\section*{Apparent activation energy from generalised rate control}

\paragraph{Conventions and premises.}
Energies are per molecule or per site, and $k$ is the Boltzmann constant. A reaction network consists of elementary steps. Forward and reverse directions are listed separately and carry the index $d$, and the two directions of one step share one transition state. The species $s$ are the transition states, the adsorbed intermediates including the empty site, the gas species and, where a reverse step consumes it, the growing solid. Each has a standard free energy $G_s(T)$ that does not depend on coverage. Gases are ideal, with standard pressure $p^\circ$. Every rate constant has the transition-state form
\begin{equation}
k_d=\frac{kT}{h}\exp\!\left[-\frac{1}{kT}\Big(G_{\ddagger(d)}-\sum_s m_{ds}G_s\Big)\right],
\label{eq:tst}
\end{equation}
where $m_{ds}$ is the number of units of reactant $s$ consumed in direction $d$ and $\ddagger(d)$ is the transition state. Pressures enter the rates as factors $p/p^\circ$. The apparent activation energy and the generalised degree of rate control are
\begin{equation}
E_{\mathrm{app}}=kT^2\left(\frac{\partial\ln r}{\partial T}\right)_{p},
\qquad
X_s=\left(\frac{\partial \ln r}{\partial(-G_s/kT)}\right)_{T,\,p,\,G_{s'\neq s}},
\label{eq:def}
\end{equation}
with $r>0$ the steady-state rate.

\subsection*{Problem 1. The common prefactor}

Let $x$ stand for the coverages of a mean-field model or for the configuration probabilities of a master equation. The steady state obeys $\sum_d k_d f_{jd}(x,p/p^\circ)=0$ for every component $j$, together with normalisation, and the rate is $r=\sum_d k_d\,\varphi_d(x,p/p^\circ)$. The functions $f_{jd}$ and $\varphi_d$ contain no further temperature dependence. The steady state is an isolated solution that varies smoothly with the rate constants. Show that $r$ is $kT/h$ times a function of the ratios $G_s/kT$ and of the pressures, and find the sum of $X_s$ over the transition states.

\paragraph{Solution.}
Write $k_d=(kT/h)\,\kappa_d$. By Eq.~\eqref{eq:tst}, $\kappa_d$ depends on the ratios $g_s=G_s/kT$ alone. The factor $kT/h$ is common to all terms of each balance, so it divides out:
\begin{equation}
\sum_d \kappa_d f_{jd}(x,p/p^\circ)=0 .
\end{equation}
The solution $x$ is therefore a function of the $g_s$ and the pressures. The rate is linear in the rate constants at given $x$, which leaves one factor $kT/h$:
\begin{equation}
r=\frac{kT}{h}\,\rho\big(\{g_s\},\{p/p^\circ\}\big).
\label{eq:factor}
\end{equation}
Now lower $g_s$ by $\epsilon$ for every transition state and for no other species. Each $\kappa_d$ is multiplied by $e^{\epsilon}$. The balances keep their solution, and $r$ is multiplied by $e^{\epsilon}$. Differentiation of $\ln r$ with respect to $\epsilon$ gives
\begin{equation}
\sum_{s\,\in\,\ddagger}X_s=1 .
\label{eq:sumts}
\end{equation}

\subsection*{Problem 2. Temperature derivative of a free energy}

Define $S_s=-\mathrm{d}G_s/\mathrm{d}T$ and $H_s=G_s+TS_s$, with $G_s$ taken at the standard pressure. For a transition state, $G_s$ is formed from the partition function without the reaction coordinate. Find the temperature derivative of $-G_s/kT$. Evaluate $H_s$ for a state of energy $E_0$ with one harmonic mode of quantum $\hbar\omega$.

\paragraph{Solution.}
The quotient rule gives
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}T}\left(-\frac{G_s}{kT}\right)
=\frac{S_s}{kT}+\frac{G_s}{kT^2}
=\frac{H_s}{kT^2}.
\label{eq:gh}
\end{equation}
This is the Gibbs--Helmholtz relation. For a gas at pressure $p$ the chemical potential is $G_s+kT\ln(p/p^\circ)$. Divided by $kT$, its second term is constant at fixed pressure, so it adds nothing to the derivative. This agrees with placing $p/p^\circ$ in the functions $f_{jd}$ and $\varphi_d$.

For the harmonic mode,
\begin{equation}
G=E_0+\tfrac12\hbar\omega+kT\ln\!\left(1-e^{-\hbar\omega/kT}\right),
\qquad
H=E_0+\tfrac12\hbar\omega+\frac{\hbar\omega}{e^{\hbar\omega/kT}-1}.
\end{equation}
The enthalpy $H_s$ thus contains the zero-point energy and the thermal energy of the mode, and it may depend on temperature.

\subsection*{Problem 3. The apparent activation energy}

Combine the two preceding results into an expression for $E_{\mathrm{app}}$. Show that it does not depend on the reference chosen for the enthalpy of each element or of each surface site.

\paragraph{Solution.}
Take the logarithm of Eq.~\eqref{eq:factor} and differentiate at fixed pressures. The prefactor contributes $1/T$. The chain rule supplies the rest, with $X_s$ from Eq.~\eqref{eq:def} and the derivative from Eq.~\eqref{eq:gh}:
\begin{equation}
\left(\frac{\partial\ln r}{\partial T}\right)_p=\frac1T+\sum_s X_s\,\frac{H_s}{kT^2}.
\end{equation}
Multiplication by $kT^2$ yields
\begin{equation}
\boxed{\,E_{\mathrm{app}}=kT+\sum_s X_sH_s\,}
\label{eq:main}
\end{equation}
where the sum runs over all species named in the premises. The term $kT$ occurs once, whatever the number of steps, because the rate contains one net factor $kT/h$.

Let $n_s$ be the number of atoms of one element, or of surface sites, in species $s$. A transition state contains the same number as the reactants that form it. Replacing $G_s$ by $G_s+c\,n_s$ for all $s$ then leaves every difference in Eq.~\eqref{eq:tst} unchanged, and with it $r$. Differentiation with respect to $c$ gives
\begin{equation}
\sum_s X_s n_s=0 .
\label{eq:conserve}
\end{equation}
A change of reference, $H_s\to H_s+c\,n_s$, adds $c\sum_sX_sn_s=0$ to $E_{\mathrm{app}}$. One reference enthalpy per element and one per site may therefore be set to zero.

\subsection*{Problem 4. A reversible adsorption step}

A gas molecule A adsorbs reversibly on an empty site, and the adsorbed molecule reacts irreversibly to products that free the site:
\begin{equation}
\mathrm{A(g)}+{*}\;\rightleftharpoons\;\mathrm{A}{*},\qquad
\mathrm{A}{*}\;\rightarrow\;\text{products}+{*}.
\end{equation}
Let $\alpha=k_1p/p^\circ$ be the adsorption rate per empty site, $\beta=k_{-1}$ the desorption constant and $\gamma=k_2$ the reaction constant. Find all $X_s$ and confirm the sum rules.

\paragraph{Solution.}
The balance $\alpha(1-\theta)=(\beta+\gamma)\theta$ gives
\begin{equation}
\theta=\frac{\alpha}{\alpha+\beta+\gamma},\qquad
r=\gamma\theta=\frac{\alpha\gamma}{\alpha+\beta+\gamma}.
\end{equation}
The logarithmic derivatives of $r$ with respect to $\alpha$, $\beta$ and $\gamma$ are
\begin{equation}
1-\theta,\qquad -\frac{\beta}{\alpha+\beta+\gamma},\qquad 1-\frac{\gamma}{\alpha+\beta+\gamma}.
\end{equation}
The first transition state enters $\alpha$ and $\beta$, and the second enters $\gamma$. Hence
\begin{equation}
X_{\ddagger1}=\frac{\gamma}{\alpha+\beta+\gamma},\qquad
X_{\ddagger2}=\frac{\alpha+\beta}{\alpha+\beta+\gamma}.
\end{equation}
The intermediate is the reactant in $\beta$ and $\gamma$, where lowering its free energy lowers the rate constants. The gas and the empty site are the reactants in $\alpha$. This gives
\begin{equation}
X_{\mathrm{A}*}=-\theta,\qquad X_{\mathrm{A(g)}}=X_{*}=-(1-\theta).
\end{equation}
The transition-state values add to 1, as Eq.~\eqref{eq:sumts} requires. Each transition state and A$*$ contain one site and one molecule A. The site sum is $1-\theta-(1-\theta)=0$, and the sum for A is the same with A(g) in place of the empty site, in accord with Eq.~\eqref{eq:conserve}. Equation~\eqref{eq:main} becomes
\begin{equation}
E_{\mathrm{app}}=kT+X_{\ddagger1}H_{\ddagger1}+X_{\ddagger2}H_{\ddagger2}
-\theta H_{\mathrm{A}*}-(1-\theta)\big(H_{\mathrm{A(g)}}+H_*\big).
\end{equation}
Three rate constants carry the factor $kT/h$, yet a single $kT$ appears: $r$ has two such factors in its numerator and one in its denominator.

\subsection*{Problem 5. Growth from GeH$_4$ with hydrogen blocking}

Consider a model of Ge growth with two irreversible lumped steps,
\begin{align}
\mathrm{GeH_4(g)}+2{*}&\rightarrow \mathrm{Ge(s)}+2\mathrm{H}{*}+\mathrm{H_2(g)},\\
2\mathrm{H}{*}&\rightarrow \mathrm{H_2(g)}+2{*}.
\end{align}
The number of surface sites stays constant during growth, and hydrogen is distributed at random with coverage $\theta$. The first step has the rate $a(1-\theta)^2$ per site and the second $b\theta^2$, with $a=k_{\mathrm a}p/p^\circ$ and $b=k_{\mathrm d}$. Constant multiplicities of site pairs are absorbed into the activation entropies. Find the growth rate, all $X_s$ and $E_{\mathrm{app}}$.

\paragraph{Solution.}
Each event of the first step adds two hydrogen adatoms, and each event of the second removes two. At steady state,
\begin{equation}
a(1-\theta)^2=b\theta^2,\qquad
\theta=\frac{\sqrt a}{\sqrt a+\sqrt b}.
\label{eq:theta}
\end{equation}
The number of Ge atoms added per site and time is
\begin{equation}
r=a(1-\theta)^2=\frac{ab}{(\sqrt a+\sqrt b)^2},
\qquad
\frac{1}{\sqrt r}=\frac{1}{\sqrt a}+\frac{1}{\sqrt b}.
\label{eq:growth}
\end{equation}
Logarithmic differentiation gives
\begin{equation}
\frac{\partial\ln r}{\partial\ln a}=1-\frac{\sqrt a}{\sqrt a+\sqrt b}=1-\theta,
\qquad
\frac{\partial\ln r}{\partial\ln b}=\theta .
\end{equation}
The constant $a$ contains $G_{\ddagger\mathrm a}-G_{\mathrm{GeH_4}}-2G_*$, and $b$ contains $G_{\ddagger\mathrm d}-2G_{\mathrm H*}$. The degrees of rate control follow:
\begin{equation}
\begin{aligned}
X_{\ddagger\mathrm a}&=1-\theta, & X_{\ddagger\mathrm d}&=\theta, & X_{\mathrm{GeH_4}}&=-(1-\theta),\\
X_{*}&=-2(1-\theta), & X_{\mathrm H*}&=-2\theta . &&
\end{aligned}
\label{eq:xgrowth}
\end{equation}
Solid Ge and gaseous H$_2$ are not reactants of either step, so their values are zero. With the activation enthalpies
\begin{equation}
\Delta H_{\mathrm a}=H_{\ddagger\mathrm a}-H_{\mathrm{GeH_4}}-2H_*,\qquad
\Delta H_{\mathrm d}=H_{\ddagger\mathrm d}-2H_{\mathrm H*},
\end{equation}
Eq.~\eqref{eq:main} reduces to
\begin{equation}
E_{\mathrm{app}}=kT+(1-\theta)\,\Delta H_{\mathrm a}+\theta\,\Delta H_{\mathrm d}.
\label{eq:egrowth}
\end{equation}
The hydrogen coverage is the weight of the desorption enthalpy. For $\theta\to1$ the result tends to $kT+\Delta H_{\mathrm d}$, and for $\theta\to0$ to $kT+\Delta H_{\mathrm a}$.

\subsection*{Problem 6. The crossover and its slope}

Define the kinetic crossover by $X_{\ddagger\mathrm a}=X_{\ddagger\mathrm d}$. Take temperature-independent activation enthalpies with $D=\Delta H_{\mathrm d}-\Delta H_{\mathrm a}>0$, and activation entropies $k\sigma_{\mathrm a}$ and $k\sigma_{\mathrm d}$. Find the crossover temperature $T_\times$ and the slope of $E_{\mathrm{app}}$ there.

\paragraph{Solution.}
By Eq.~\eqref{eq:xgrowth} the crossover lies at $\theta=1/2$, and by Eq.~\eqref{eq:theta} this means $a=b$. The ratio of the two constants is
\begin{equation}
\frac ab=\frac{p}{p^\circ}\exp\!\left(\sigma_{\mathrm a}-\sigma_{\mathrm d}+\frac{D}{kT}\right).
\label{eq:ratio}
\end{equation}
Setting it to 1 gives
\begin{equation}
T_\times=\frac{D}{k\left[\sigma_{\mathrm d}-\sigma_{\mathrm a}-\ln(p/p^\circ)\right]},
\label{eq:tx}
\end{equation}
provided the bracket is positive. For the slope, use $\ln[\theta/(1-\theta)]=\tfrac12\ln(a/b)$. Its temperature derivative is
\begin{equation}
\frac{1}{\theta(1-\theta)}\frac{\mathrm d\theta}{\mathrm dT}=-\frac{D}{2kT^2}.
\end{equation}
Inserting this into the derivative of Eq.~\eqref{eq:egrowth} gives
\begin{equation}
\frac{\mathrm dE_{\mathrm{app}}}{\mathrm dT}=k-\theta(1-\theta)\frac{D^2}{2kT^2},
\qquad
\left.\frac{\mathrm dE_{\mathrm{app}}}{\mathrm dT}\right|_{T_\times}=k-\frac{D^2}{8kT_\times^2}.
\label{eq:slope}
\end{equation}
At the crossover the apparent activation energy falls with rising temperature if $D>2\sqrt2\,kT_\times$.

\subsection*{Problem 7. Ge growth near the kinetic crossover}

Apply the model to a GeH$_4$ partial pressure of 10 Pa with $p^\circ=$ 100 kPa. The assumed activation enthalpies are $\Delta H_{\mathrm a}=$ 0.3 eV for dissociative adsorption and $\Delta H_{\mathrm d}=$ 1.8 eV for hydrogen desorption. The assumed activation entropies are $\sigma_{\mathrm a}=$ −16 and $\sigma_{\mathrm d}=$ 1 in units of $k$. Find the crossover temperature, the growth rate and $E_{\mathrm{app}}$ there, and compare with 600 K and 750 K.

\paragraph{Solution.}
Equation~\eqref{eq:tx} gives $T_\times=$ 664 K. With $a=b$ in Eq.~\eqref{eq:growth}, the growth rate is
\begin{equation}
r_\times=\frac a4=\frac{kT_\times}{4h}\,\frac{p}{p^\circ}\,
\exp\!\left(\sigma_{\mathrm a}-\frac{\Delta H_{\mathrm a}}{kT_\times}\right),
\end{equation}
which is 0.206 Ge atoms per site and second.

At $\theta=1/2$ the species sum of Eq.~\eqref{eq:main} reads
\begin{equation}
E_{\mathrm{app}}=kT_\times+\tfrac12H_{\ddagger\mathrm a}+\tfrac12H_{\ddagger\mathrm d}
-\tfrac12H_{\mathrm{GeH_4}}-H_*-H_{\mathrm H*}
=kT_\times+\tfrac12\left(\Delta H_{\mathrm a}+\Delta H_{\mathrm d}\right).
\end{equation}
The prefactor term is 0.0572 eV and the mean activation enthalpy is 1.05 eV. Together they give $E_{\mathrm{app}}=$ 1.11 eV.

The definition in Eq.~\eqref{eq:def} provides a separate evaluation. Solve the hydrogen balance numerically at $T_\times(1+\delta)$ and $T_\times(1-\delta)$ with $\delta=$ 0.001, and call the resulting rates $r_+$ and $r_-$. The central difference
\begin{equation}
E_{\mathrm{app}}\approx kT_\times\,\frac{\ln r_+-\ln r_-}{2\delta}
\end{equation}
gives 1.11 eV.

At the other two temperatures, the coverage follows from Eqs.~\eqref{eq:theta} and \eqref{eq:ratio}, and the apparent activation energy from Eq.~\eqref{eq:egrowth}:

\begin{center}
\begin{tabular}{ccc}
\hline
$T$ (K) & $\theta$ & $E_{\mathrm{app}}$ (eV)\\
\hline
600 & 0.802 & 1.56\\
664 & 0.500 & 1.11\\
750 & 0.182 & 0.638\\
\hline
\end{tabular}
\end{center}

Below the crossover the desorption transition state has the larger degree of rate control, and above it the adsorption transition state does. The slope at $T_\times$ from Eq.~\eqref{eq:slope} is −7.31 meV/K. Its negative sign shows that the loss of weight of the desorption enthalpy outweighs the growth of the term $kT$. All these values belong to the model with the assumed enthalpies and entropies.

With rising temperature, $E_{\mathrm{app}}$ falls from near the desorption limit $kT+\Delta H_{\mathrm d}$ to near the adsorption limit $kT+\Delta H_{\mathrm a}$, and it lies midway between them at $T_\times$. The figure shows Eq.~\eqref{eq:egrowth} and these two limits against temperature, at a fixed GeH$_4$ partial pressure of 10 Pa and with the activation enthalpies and entropies assumed above.

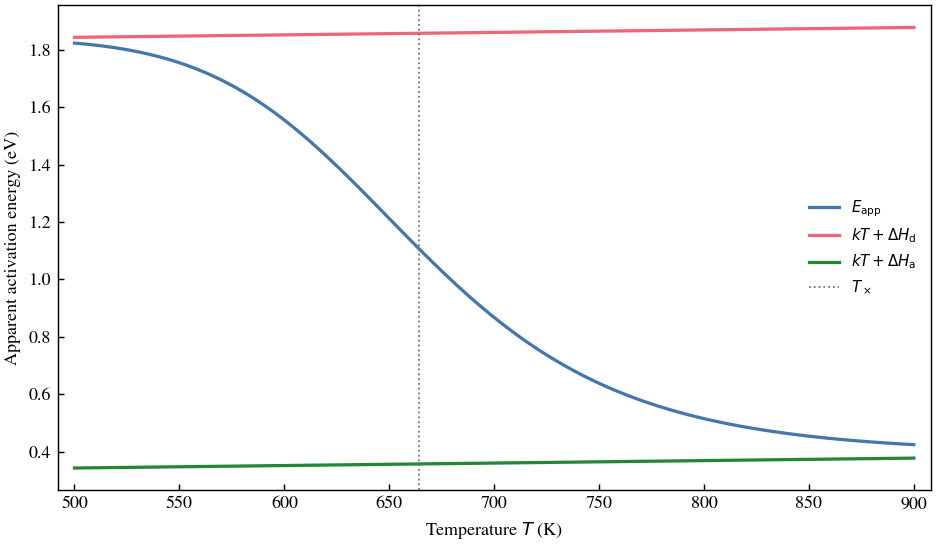

